Moisture in a tungsten hexafluoride pigtail: wall inventory from a cycle purge

Problem
Before WF₆ is admitted, a closed pigtail is cycle-purged with dry N₂. Each cycle: vent from 500 kPa to 10 kPa (absolute), refill with N₂, equilibrate. The water mole fraction y is read at the high pressure after equilibration. Readings made for the exercise, rounded as data are:

start: y₀ = 80 ppm
after 6 cycles with rapid venting and immediate refill: y₁ = 21.6 ppm
after 6 further cycles with a fixed hold at the low pressure under pumping: y₂ = 1.05 ppm

Each reading has an independent relative standard uncertainty u = 2 %, rounding included. Pressures are taken as exact.

Find
(a) H = water on the wall / water in the gas, at equilibrium;
(b) d = water pumped out during one hold / water on the wall before that vent.

Premises
- Ideal, well-mixed gas; same temperature at both pressures and at every reading.
- Linear isotherm: wall inventory = K·(water partial pressure), K constant.
- No desorption during rapid venting and refill; dry N₂ brings in no water; sampling removes none.
- d is the same in every hold cycle.

Model
Gas volume V, high pressure P:
water in gas = yPV/(RT), water on wall = KyP.
Hence H = KRT/V, independent of y and P, and total water ∝ y at fixed P.

Set water in gas = 1, on wall = H. Venting leaves the gas fraction r = P_low/P_high = 0.020; the wall keeps H. Fraction of total water left per rapid cycle:
f₁ = (H + r)/(H + 1).
A hold removes a further dH:
f₂ = (H + r − dH)/(H + 1).

Since ∂f₁/∂r = 1/(H + 1) > 0, deeper vacuum lowers f₁ towards the limit H/(H + 1) at r → 0. Going below this limit requires desorption during the hold.

Inversion
f₁ = (y₁/y₀)^(1/6) = 0.804
f₂ = (y₂/y₁)^(1/6) = 0.604

Solve the first model equation for H:
H = (f₁ − r)/(1 − f₁) = 4.00

Subtract the two: f₁ − f₂ = dH/(H + 1). With H/(H + 1) = (f₁ − r)/(1 − r):
d = (1 − r)(f₁ − f₂)/(f₁ − r) = 0.250

Errors
Let εᵢ = δyᵢ/yᵢ. To first order:
δf₁/f₁ = (ε₁ − ε₀)/6, δf₂/f₂ = (ε₂ − ε₁)/6.

For H:
δH = G(ε₁ − ε₀), G = (1 − r)f₁/[6(1 − f₁)²]
u(H) = √2·G·u = 0.10

For d, y₁ enters both f₁ and f₂, so their errors are correlated. Collect terms by reading:
δd = −Aε₀ + (A + B)ε₁ − Bε₂
A = (1 − r)(f₂ − r)f₁/[6(f₁ − r)²]
B = (1 − r)f₂/[6(f₁ − r)]
u(d) = u·√[A² + (A + B)² + B²] = 0.006

A calibration factor common to all readings gives ε₀ = ε₁ = ε₂; then δH = δd = 0.

Answer
H = 4.00 ± 0.10
d = 0.250 ± 0.006
(standard uncertainties)

The rapid-vent limit is H/(H + 1) = 0.800. The hold cycles reach f₂ = 0.604, below it. In this model the difference is water desorbed and pumped out during the hold; d exceeds ten times its standard uncertainty.

Could a deeper vacuum alone, without the hold, have given the last reading? The water mole fraction y is plotted against the number of completed cycles n (the lines only join whole cycles), once for the purge as run, with r = 0.020 and d = 0.250 in the hold cycles, and once for rapid venting throughout in the limit r → 0, both with H = 4.00. It could not: after 12 cycles the rapid-vent limit still leaves 5.5 ppm, against the reading of 1.05 ppm.

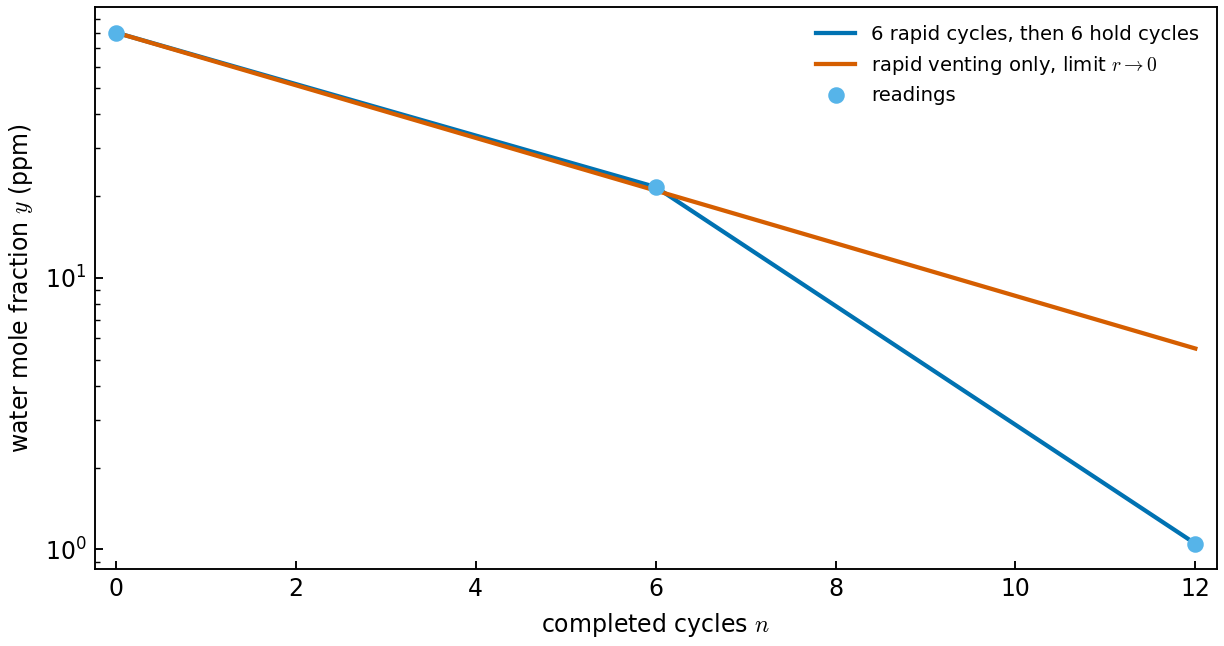

